# Thomas-Fermi potential of an ideal donor delta layer: silicon in an InGaAs-type host

I want the self-consistent potential well of a sheet of ionised silicon donors in an undoped III-V host. I derive it first for a parabolic conduction band, then to first order in the nonparabolicity, and I end with one set of numbers for a model host of the InGaAs kind.

## Premises

1. The donors lie in the plane $z=0$. I replace them by a uniform sheet of $N$ positive elementary charges per area. Each silicon atom is a single donor, is ionised, and has given one electron to the conduction band.
2. The host is undoped and unbounded on both sides. It contains no charge other than the sheet and its electrons, and its relative permittivity $\epsilon$ is uniform.
3. The electrons occupy one isotropic valley with two spin states. The band edge follows the electrostatic potential energy $V(z)$ rigidly.
4. The temperature is zero. The density at $z$ is that of a uniform gas with the local Fermi energy (Thomas-Fermi), and the electrons interact through the mean electrostatic potential alone.
5. The whole is neutral, with $N$ electrons per area, and the electric field vanishes far from the sheet on both sides.

For the first part the band is parabolic with mass $m$. I lift this later.

## Units

I measure lengths in the effective Bohr radius and energies in the effective Rydberg,

$$a_B=\frac{4\pi\epsilon\epsilon_0\hbar^2}{m e^2},\qquad R_y=\frac{\hbar^2}{2m a_B^2}=\frac{e^2}{8\pi\epsilon\epsilon_0 a_B}.$$

The two forms of $R_y$ agree on inserting $a_B$. They give the two conversions I need:

$$\frac{\hbar^2}{2m}=R_y a_B^2,\qquad \frac{e^2}{\epsilon\epsilon_0}=8\pi R_y a_B .$$

In these units the kinetic energy is $k^2$, and the factor $e^2/(\epsilon\epsilon_0)$ in Poisson's equation becomes $8\pi$. The sheet density $N$ is then a number per $a_B^2$.

## From the local Fermi energy to the density

Let $\mu$ be the chemical potential, constant in equilibrium, and define the local Fermi energy

$$u(z)=\mu-V(z).$$

Where $u>0$, states are filled up to $k_F=u^{1/2}$. Counting them with two spin states gives

$$n=\frac{2}{(2\pi)^3}\int_0^{k_F}4\pi k^2\,dk=\frac{k_F^3}{3\pi^2}=\frac{u^{3/2}}{3\pi^2}.$$

Where $u\le 0$, no state is filled and $n=0$.

## Poisson's equation

The electrostatic potential $\varphi$ obeys $\varphi''=-\rho/(\epsilon\epsilon_0)$ with $\rho=e[N\delta(z)-n]$. The potential energy of an electron is $V=-e\varphi$, so in effective units

$$V''=8\pi\left[N\delta(z)-n(z)\right].$$

With $u=\mu-V$ the sign reverses. Away from the sheet

$$u''=8\pi n=\frac{8}{3\pi}u^{3/2}\qquad (z\ne0,\ u>0), \tag{1}$$

and integration across the sheet gives the jump

$$u'(0^+)-u'(0^-)=-8\pi N. \tag{2}$$

The function $u$ itself is continuous at $z=0$, since a sheet charge changes the field by a finite step.

## What happens far away

I need the limit of $u$ at large distance before I can fix a constant of integration. On the right-hand side the field vanishes at infinity, so integrating $u''=8\pi n$ from $z$ outward gives

$$u'(z)=-8\pi\int_z^\infty n(z')\,dz'\le 0 .$$

Thus $u$ does not increase on going outward, and the mirrored argument holds on the left. The maximum of $u$ is therefore at the sheet. It must be positive, since otherwise there would be no electrons at all, against neutrality with $N>0$.

The limit at infinity cannot be positive, because the electron number per area would then diverge. It cannot be negative either. If $u$ first reached zero at some $z_1$, the density beyond $z_1$ would vanish. The relation above would then give $u'=0$ there, and $u$ would remain zero. Hence

$$u\to0,\qquad u'\to0\qquad\text{for } |z|\to\infty .$$

This says $V(\pm\infty)=\mu$. I choose the distant band edge as the zero of energy, so that $\mu=0$ and $u=-V$.

## First integral

I multiply (1) by $u'$. Both sides become derivatives:

$$\frac{d}{dz}\left(\frac{u'^2}{2}\right)=\frac{d}{dz}\left(\frac{8}{3\pi}\cdot\frac25u^{5/2}\right).$$

The constant of integration is zero, because $u$ and $u'$ vanish at infinity. With the abbreviation

$$\alpha=\frac{2}{15\pi}$$

the result is

$$u'^2=\frac{32}{15\pi}u^{5/2}=16\,\alpha\,u^{5/2}. \tag{3}$$

Equation (3) holds on both sides with the same constant, and $u$ is continuous at the sheet. So $u'(0^+)$ and $u'(0^-)$ have equal magnitude. Their signs are opposite because $u$ falls outward. The jump (2) then divides equally:

$$u'(0^+)=-4\pi N. \tag{4}$$

The well is symmetric, and I can work at $z>0$.

## The profile

For $z>0$ the root of (3) with the correct sign is $u'=-4\sqrt{\alpha}\,u^{5/4}$. I divide by $-4u^{5/4}$:

$$\frac{d}{dz}u^{-1/4}=-\frac14u^{-5/4}u'=\sqrt\alpha .$$

Integration from the sheet gives a straight line,

$$u^{-1/4}(z)=u^{-1/4}(0)+\sqrt\alpha\,z .$$

This stays finite at every finite $z$, so $u$ has no zero there and the electron gas has no sharp edge. Writing the constant as $u^{-1/4}(0)=z_0/\sqrt\alpha$ and restoring the symmetry, I get

$$V(z)=-\frac{\alpha^2}{(\alpha|z|+z_0)^4}. \tag{5}$$

It remains to find $z_0$ from (4). Differentiating $u=\alpha^2(\alpha z+z_0)^{-4}$ at $z=0^+$ gives $u'(0^+)=-4\alpha^3/z_0^5$. Setting this equal to $-4\pi N$,

$$z_0=\left(\frac{\alpha^3}{\pi N}\right)^{1/5}. \tag{6}$$

Equations (5) and (6) are the Thomas-Fermi potential of the ideal delta layer in a parabolic band. Note that the length over which the well decays is $z_0/\alpha$, not $z_0$.

## Depth and scaling

I call the parabolic solution $U(z)=-V(z)$ and its value at the sheet $U_0$. From (5) and (6),

$$U_0=\frac{\alpha^2}{z_0^4}=\alpha^{-2/5}(\pi N)^{4/5}. \tag{7}$$

The depth scales as $N^{4/5}$, while the decay length $z_0/\alpha$ scales as $N^{-1/5}$. Their ratio scales as $N$, as it must, since the field at the sheet is proportional to $N$.

In ordinary units, with $N$ now per area,

$$U_0=R_y\,\alpha^{-2/5}\left(\pi N a_B^2\right)^{4/5}.$$

Since $R_y\propto m/\epsilon^2$ and $a_B\propto\epsilon/m$, the depth at fixed sheet density varies as $m^{-3/5}\epsilon^{-2/5}$. A lighter mass gives a deeper well: the gas needs a higher Fermi energy for the same density.

## Electron count

The density that belongs to (5) is

$$n(z)=\frac{U^{3/2}}{3\pi^2}=\frac{\alpha^3}{3\pi^2(\alpha|z|+z_0)^6}.$$

I integrate it over both sides:

$$2\int_0^\infty n\,dz=\frac{2\alpha^2}{15\pi^2z_0^5}=\frac{\alpha^3}{\pi z_0^5}=N .$$

The middle step uses $2/(15\pi)=\alpha$, and the last one uses (6). The electrons neutralise the sheet.

If I stop the integral at $|z|=Z$, the enclosed fraction is $1-(1+\alpha Z/z_0)^{-5}$. Half of the electrons therefore lie within

$$|z|<Z_{1/2}=\left(2^{1/5}-1\right)\frac{z_0}{\alpha}. \tag{8}$$

## A pressure balance

The first integral has a useful reading. Before inserting the density I can write it as $u'^2/2=8\pi\cdot\frac25nu$. In ordinary units, with $F$ the electric field and $|u'|=e|F|$, this is

$$\frac{\epsilon\epsilon_0F^2}{2}=\frac25\,n\,u .$$

The right-hand side is the pressure of a degenerate parabolic-band gas, two thirds of its kinetic energy density $\frac35nu$. At the sheet $F=eN/(2\epsilon\epsilon_0)$, so

$$\frac{e^2N^2}{8\epsilon\epsilon_0}=\frac25\,n(0)\,U_0 . \tag{9}$$

This relation contains neither $a_B$ nor $R_y$, so I use it to check the conversion of units.

## Weak nonparabolicity

Now I replace the parabolic band by

$$E(1+\gamma E)=\frac{\hbar^2k^2}{2m},$$

where $E$ is measured from the local band edge, $m$ is the band-edge mass and $\gamma>0$. With $\beta=\gamma R_y$, the dispersion in effective units is $E(1+\beta E)=k^2$. The count of states in $k$ is unchanged, and the Fermi wave number now obeys $k_F^2=u(1+\beta u)$. Hence

$$n=\frac{[u(1+\beta u)]^{3/2}}{3\pi^2}. \tag{10}$$

The density is still positive for $u>0$ and zero otherwise, so the argument about large distances carries over. The first integral, again with zero constant, is

$$\frac{u'^2}{2}=\frac{8}{3\pi}\int_0^u[w(1+\beta w)]^{3/2}dw. \tag{11}$$

The right-hand side is a function of $u$ alone. The two sides of the sheet are symmetric as before, and (4) remains valid.

### Depth

Let $u_0=u(0)$ be the new depth at the same $N$. I introduce $x=u_0/U_0$ and $b=\beta U_0$. I evaluate (11) at the sheet and divide by the parabolic relation $8\pi^2N^2=\frac{8}{3\pi}\cdot\frac25U_0^{5/2}$, which gives

$$\frac52\int_0^x[s(1+bs)]^{3/2}ds=1. \tag{12}$$

To first order in $b$ the integrand is $s^{3/2}+\frac32bs^{5/2}$, so that

$$x^{5/2}\left(1+\frac{15}{14}bx\right)=1 .$$

At $b=0$ the solution is $x=1$. The first-order change $\delta x$ satisfies $\frac52\delta x+\frac{15}{14}b=0$, and

$$u_0=U_0\left(1-\frac37\beta U_0\right). \tag{13}$$

Nonparabolicity makes the well shallower. It adds states at a given energy, so the same number of electrons fits below a lower Fermi energy.

The pure power law is also lost. Since $U_0\propto N^{4/5}$, the logarithmic slope of (13) is, to first order,

$$\frac{d\ln u_0}{d\ln N}=\frac45\left(1-\frac37\beta U_0\right). \tag{14}$$

The density at the sheet moves the other way. Inserting (13) into (10),

$$n(0)=\frac{U_0^{3/2}}{3\pi^2}\left[1+\frac32\left(\beta U_0-\frac37\beta U_0\right)\right]=\frac{U_0^{3/2}}{3\pi^2}\left(1+\frac67\beta U_0\right).$$

### Full profile to first order

The integral in (11), expanded to first order, gives $u'^2=16\alpha u^{5/2}(1+\frac{15}{14}\beta u)$. For $z>0$ I take the negative root, expand it and separate:

$$-u^{-5/4}\left(1-\frac{15}{28}\beta u\right)u'=4\sqrt\alpha .$$

Integrating from the sheet to $z$ and dividing by four,

$$u^{-1/4}-u_0^{-1/4}-\frac{5\beta}{28}\left(u_0^{3/4}-u^{3/4}\right)=\sqrt\alpha\,z .$$

The parabolic solution satisfies $U^{-1/4}-U_0^{-1/4}=\sqrt\alpha\,z$ at the same $z$. I write $u=U+\beta U_1$ and subtract. To first order,

$$u^{-1/4}-U^{-1/4}=-\frac{\beta}{4}U_1U^{-5/4},\qquad u_0^{-1/4}-U_0^{-1/4}=\frac{3\beta}{28}U_0^{3/4},$$

where the second relation comes from (13). Therefore

$$-\frac14U_1U^{-5/4}=\frac{3}{28}U_0^{3/4}+\frac{5}{28}\left(U_0^{3/4}-U^{3/4}\right),$$

and the potential is

$$V(z)=-U+\frac{\beta}{7}\,U^{5/4}\left(8U_0^{3/4}-5U^{3/4}\right),\qquad U=\frac{\alpha^2}{(\alpha|z|+z_0)^4}. \tag{15}$$

At $z=0$ this returns (13). The correction also leaves the field at the sheet alone. Its derivative with respect to $U$ is proportional to $U_0^{3/4}U^{1/4}-U$, which vanishes at $U=U_0$. This is required, because (4) fixes the field by $N$ and not by the band shape.

### Where the correction is largest

With $r=U/U_0$ the relative reduction of the well is

$$\frac{U-u}{U}=\frac{b}{7}\left(8r^{1/4}-5r\right).$$

Setting the derivative $2r^{-3/4}-5$ to zero gives $r=(2/5)^{4/3}$. The relative reduction there is $\frac67(2/5)^{1/3}b$. The corresponding distance follows from $r^{-1/4}=1+\alpha|z|/z_0$:

$$|z|=\left[(5/2)^{1/3}-1\right]\frac{z_0}{\alpha}.$$

So the largest relative change is on the flank of the well. It is bounded by a fixed multiple of $b$ for all $z$, which makes $b=\beta U_0$ the one small parameter of the expansion. Far out, $r\to0$ and the relative change vanishes: the local Fermi energy is small there, and the band is parabolic at its edge.

## Numbers for a silicon sheet in a model InGaAs-type host

I take a silicon sheet of 2 × 10¹² cm⁻² at zero temperature. The host is a model. I assume a band-edge mass of 0.04 free-electron masses, a relative permittivity of 14 and a nonparabolicity $\gamma$ of 1 eV⁻¹. The results below belong to this model.

The effective units are $a_B$ = 18.5 nm and $R_y$ = 2.78 meV. The sheet density in effective units is $Na_B^2$ = 6.86, and (6) gives $z_0$ = 0.0813 in units of $a_B$.

**Parabolic well.** Equation (7) gives a depth of 115 meV. The decay length $z_0/\alpha$ is 35.5 nm. By (8), half of the electrons lie within 5.27 nm on either side of the sheet. The density at the sheet is 1.41 × 10¹⁸ cm⁻³, and with it the two sides of (9) agree.

**Nonparabolic well.** The small parameter is $b=\gamma U_0$ = 0.115, below one fifth. The results for the depth are:

| Band and method | Depth (meV) |
|---|---|
| Parabolic, equation (7) | 115 |
| Nonparabolic to first order, equation (13) | 109 |
| Nonparabolic, numerical root of equation (12) | 110 |

The first-order depth differs from the numerical root by 0.51 percent. The local exponent (14) is 0.761, compared with 4/5 for the parabolic band.

At a distance of 10 nm from the sheet the parabolic potential energy is −42.4 meV, and (15) changes it to −39.4 meV. Both are measured from the distant band edge, which is also the chemical potential.

How does the nonparabolicity change the well from the sheet outward? The plot shows $V(z)$ from (5) and (15) on one side of the sheet, the other side being its mirror image, for 2 × 10¹² cm⁻² in the model host with a band-edge mass of 0.04 free-electron masses, a relative permittivity of 14 and $\gamma$ = 1 eV⁻¹. The nonparabolic well is the shallower one throughout, and the gap between the curves is widest at the sheet and narrows outward.

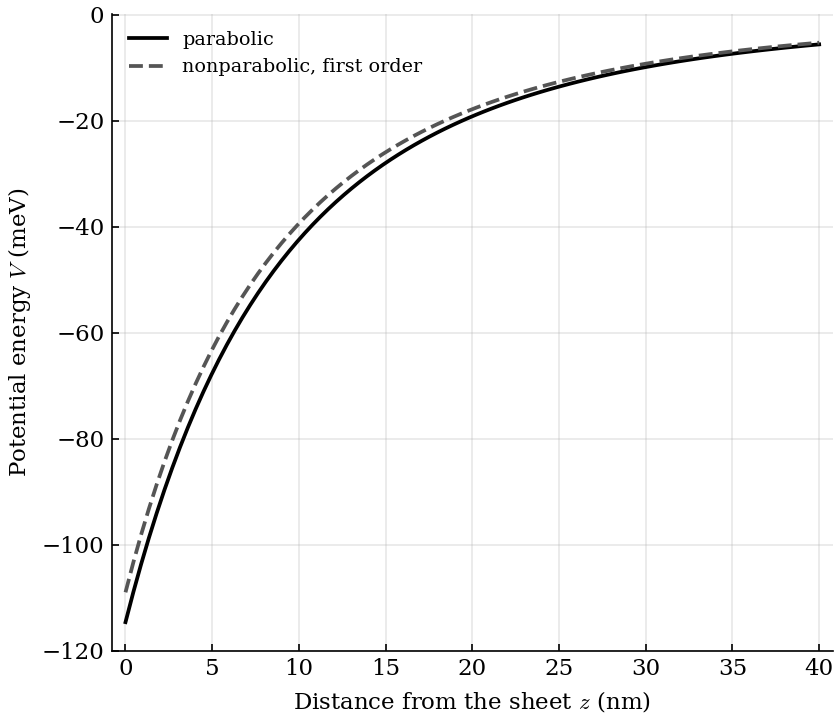

For this silicon sheet the first-order nonparabolic well is therefore 109 meV deep, shallower than the parabolic one by 5.63 meV.